## Saturation slowed by an amine that blocks hydroxyls

In the metal half-cycle of a thermal oxide process, a metal amide reacts with surface hydroxyls and releases an amine. For tetrakis(dimethylamido)titanium the model step is

$$
\mathrm{{-}OH + Ti(NMe_2)_4 \longrightarrow {-}O{-}Ti(NMe_2)_3 + HNMe_2}.
$$

The following premises hold throughout.

- The conversion $X$ is the fraction of the initial reactive hydroxyls that has been consumed. It starts at $X=0$ when $t=0$.
- The step is irreversible. It consumes one hydroxyl and releases one amine molecule.
- The precursor is in excess: a feed replaces what the surface consumes and holds the precursor partial pressure at $p$ everywhere in the powder. No amine leaves the vessel.
- An amine molecule can adsorb reversibly on an unreacted hydroxyl, one molecule per hydroxyl, with equal binding at every site. A hydroxyl so occupied is blocked and does not react.
- Amine adsorption stays in equilibrium while $X$ changes.

The rate constant $k$ has the unit Pa⁻¹ s⁻¹, the adsorption constant $K$ has the unit Pa⁻¹, and $\ln$ is the natural logarithm.

### Problem 1: The blocked rate

The amine partial pressure is $p_A$. Find the fraction $\theta$ of the unreacted hydroxyls that is blocked, and the rate $dX/dt$ if the precursor reacts with free hydroxyls at the rate $kp$ per free site.

### Solution 1

Let amine adsorb at the rate $k_a p_A$ per free hydroxyl and desorb at the rate $k_d$ per blocked hydroxyl. Among the unreacted hydroxyls, a fraction $1-\theta$ is free. Equilibrium requires

$$
k_a p_A(1-\theta)=k_d\theta .
$$

With $K=k_a/k_d$ this gives

$$
\theta=\frac{Kp_A}{1+Kp_A},\qquad 1-\theta=\frac{1}{1+Kp_A}.
$$

The unreacted hydroxyls are a fraction $1-X$ of the initial number, so the free ones are a fraction $(1-X)(1-\theta)$. Hence

$$
\frac{dX}{dt}=kp\,(1-X)(1-\theta)=\frac{kp\,(1-X)}{1+Kp_A}.
$$

Blocking divides the rate by $1+Kp_A$. It leaves the final conversion at $X=1$, because a blocked hydroxyl becomes available again when its amine desorbs.

### Problem 2: The saturation law

Let the amine pressure rise in proportion to conversion, $p_A=PX$, where $P$ is the amine pressure at full conversion. Find the time needed to reach $X$.

### Solution 2

Define the dimensionless blocking strength $a=KP$. The rate from Problem 1 becomes

$$
kp\,dt=\frac{1+aX}{1-X}\,dX .
$$

Write the numerator as $1+aX=(1+a)-a(1-X)$. Then

$$
\frac{1+aX}{1-X}=\frac{1+a}{1-X}-a .
$$

Integration from $0$ to $X$ gives

$$
\boxed{\,kpt=-(1+KP)\ln(1-X)-KP\,X\,}
$$

The two terms have separate meanings. If the amine pressure were $P$ from the start, the rate would be $kp(1-X)/(1+a)$ and the time would follow from the logarithm alone. The term $-KPX$ is the time saved because the exposure begins without amine.

### Problem 3: The shape of the approach

(a) Compare the time with that of an exposure without blocking. (b) Find how the last hydroxyls disappear. (c) Solve the law for $X$ as a function of time.

### Solution 3

**(a)** Without blocking, $a=0$ and $kpt_0=-\ln(1-X)$. The difference is

$$
kp(t-t_0)=a\left[-\ln(1-X)-X\right].
$$

Since $-\ln(1-X)=X+X^2/2+X^3/3+\dots$, the bracket starts at order $X^2$. The initial rate is therefore $kp$ with or without blocking, and the delay builds up as amine accumulates. Division by $t_0$ gives

$$
\frac{t}{t_0}=1+a\left[1-\frac{X}{-\ln(1-X)}\right]\longrightarrow 1+a\qquad (X\to1).
$$

**(b)** Let $u=1-X$ be the unreacted fraction. Between $u_1$ and a smaller $u_2$ the elapsed time satisfies

$$
kp\,\Delta t=(1+a)\ln\frac{u_1}{u_2}-a(u_1-u_2).
$$

When both fractions tend to zero at a fixed ratio, the second term vanishes. The tail is then exponential with the time constant $(1+a)/(kp)$, which is $1+a$ times the unblocked value.

**(c)** With $\tau=kpt$ and $b=a/(1+a)$, the law reads

$$
\ln u-bu=-\frac{\tau+a}{1+a}.
$$

Exponentiate and multiply by $-b$:

$$
(-bu)e^{-bu}=-b\exp\!\left(-\frac{\tau+a}{1+a}\right).
$$

The quantity $-bu$ lies between $-1$ and $0$, so it is the principal branch $W_0$ of the Lambert function. For $a>0$,

$$
X=1+\frac1b\,W_0\!\left[-b\exp\!\left(-\frac{\tau+a}{1+a}\right)\right].
$$

At $\tau=0$ the argument is $-be^{-b}$, for which $W_0=-b$ and $X=0$, as required.

### Problem 4: The amine balance in a closed vessel

The powder carries $N$ reactive hydroxyls initially. The gas is ideal, with volume $V$ and temperature $T$, and amine resides either in the gas or on unreacted hydroxyls. (a) Find $P$ and compare the actual $p_A$ with $PX$. (b) Find the saturation time with adsorbed amine included. (c) Find how far the law of Problem 2 departs from it near saturation.

### Solution 4

**(a)** At conversion $X$, the number of released amine molecules is $NX$. Of these, $N(1-X)\theta$ are adsorbed, so

$$
NX=\frac{p_AV}{k_BT}+N(1-X)\theta .
$$

At $X=1$ no hydroxyl remains to hold amine. Thus

$$
P=\frac{Nk_BT}{V},\qquad p_A=P\left[X-(1-X)\theta\right].
$$

The linear pressure $PX$ is correct at both ends of the exposure and too high between them. The law of Problem 2 therefore gives an upper bound on the time in this vessel.

**(b)** Problem 1 gives $\theta/(1-\theta)=Kp_A$. Inserting the balance and clearing the denominator yields

$$
a(1-X)\theta^2-(1+a)\theta+aX=0 .
$$

For $0<X<1$ the left side is positive at $\theta=0$ and equals $-1$ at $\theta=1$. The root between these values is

$$
\theta=\frac{2aX}{1+a+\sqrt{(1+a)^2-4a^2X(1-X)}} .
$$

The rate equation now gives

$$
kp\,dt=\frac{1+Kp_A}{1-X}\,dX=\left[\frac{1+aX}{1-X}-a\theta\right]dX .
$$

The first term is that of Problem 2. For the second, solve the quadratic for $X$:

$$
X=\frac{\theta}{1+\theta}+\frac{\theta}{a(1-\theta^2)} .
$$

Both terms increase with $\theta$, so the relation can be integrated by parts:

$$
\int_0^X\theta\,dX'=\theta X-\int_0^\theta X'\,d\theta'
=\theta X-\theta+\ln(1+\theta)+\frac{1}{2a}\ln(1-\theta^2).
$$

Multiplication by $-a$ and addition to the first law give the time with the full amine balance:

$$
\boxed{\,kpt=-(1+a)\ln(1-X)-aX+a\theta(1-X)-a\ln(1+\theta)-\tfrac12\ln(1-\theta^2)\,}
$$

**(c)** As $X\to1$, $\theta\to a/(1+a)$. Subtracting the full time from that of Problem 2 leaves the finite limit

$$
kp\,(t_{\rm lin}-t_{\rm full})\longrightarrow
\left(a+\tfrac12\right)\ln(1+2a)-(1+a)\ln(1+a).
$$

Both times grow without bound as $X\to1$, so their ratio tends to 1. Their tails have the same time constant $(1+a)/(kp)$. Adsorbed amine shifts the end of the saturation curve to an earlier time without making it steeper.

### Problem 5: Ti(NMe₂)₄ on high-area titania powder

A model titania powder is exposed to Ti(NMe₂)₄ at 150 °C. All other material and process parameters are assumed:

| Assumed parameter | Value |
|---|---|
| powder mass | 1 g |
| specific surface area | 50 m² g⁻¹ |
| reactive hydroxyl density | 3 nm⁻² |
| gas volume $V$ | 5000 cm³ |
| precursor pressure $p$ | 20 Pa |
| rate constant $k$ | 0.001 Pa⁻¹ s⁻¹ |
| amine adsorption constant $K$ | 0.05 Pa⁻¹ |

(a) Find the final amine pressure and the blocking strength. (b) Find the exposure times for conversions of 0.5, 0.9 and 0.99. (c) Find a gas volume that keeps the time to $X=$ 0.99 within twice the unblocked time, with all other parameters unchanged.

### Solution 5

**(a)** The number of reactive hydroxyls is the product of mass, specific area and hydroxyl density, $N=$ 1.50 × 10²⁰. At $T=$ (150 + 273.15) K = 423.15 K the final amine pressure is

$P=Nk_BT/V=$ 175 Pa.

The blocking strength is $a=KP=$ 8.76. The tail time constant is $1/(kp)=$ 50 s without blocking and $(1+a)/(kp)=$ 488 s with it.

**(b)** The unblocked time is $-\ln(1-X)/(kp)$. The other columns use the laws of Problems 2 and 4.

| $X$ | Unblocked (s) | Linear amine pressure (s) | Full amine balance (s) |
|---|---|---|---|
| 0.5 | 34.7 | 119 | 55.9 |
| 0.9 | 115 | 730 | 529 |
| 0.99 | 230 | 1810 | 1580 |

For $X=$ 0.99, the law $kpt=-(1+KP)\ln(1-X)-KPX$ gives 1810 s, which is 7.88 times the unblocked time. The full balance gives 1580 s, or 6.86 times the unblocked time. The linear law exceeds the full result by 14.9 % at this conversion and by 114 % at $X=$ 0.5. The relative excess is smaller at $X=$ 0.99 than at $X=$ 0.5, although the difference in seconds is larger.

Blocking stretches the approach to saturation, and the curve for the full amine balance runs between the unblocked curve and the one for linear amine pressure. Plotted is the conversion $X$ against the exposure time $t$ for the three cases of the table, with $1/(kp)=$ 50 s throughout and $a=$ 8.76 in the two cases with blocking.

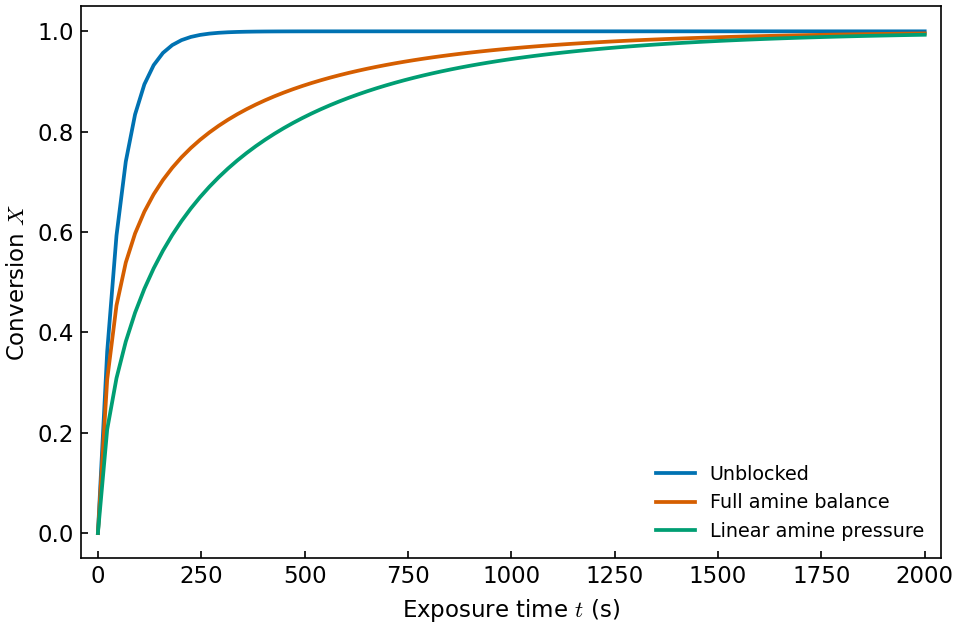

**(c)** Put $L=-\ln(1-X)$. The law of Problem 2 becomes $kpt=L+a(L-X)$. Setting this equal to $2L$ gives

$$
a_2=\frac{L}{L-X}.
$$

For $X=$ 0.99 this is $a_2=$ 1.27. Because $a=KNk_BT/V$ is inversely proportional to volume, the required gas volume is

$V_2=Va/a_2=$ 3.44 × 10⁴ cm³.

The law of Problem 2 is an upper bound for the closed vessel, so the full-balance time at $V_2$ lies below twice the unblocked time. It is 442 s, compared with the limit of 461 s. In this model the larger volume shortens the exposure by diluting the released amine, while the precursor pressure and the number of hydroxyls stay the same.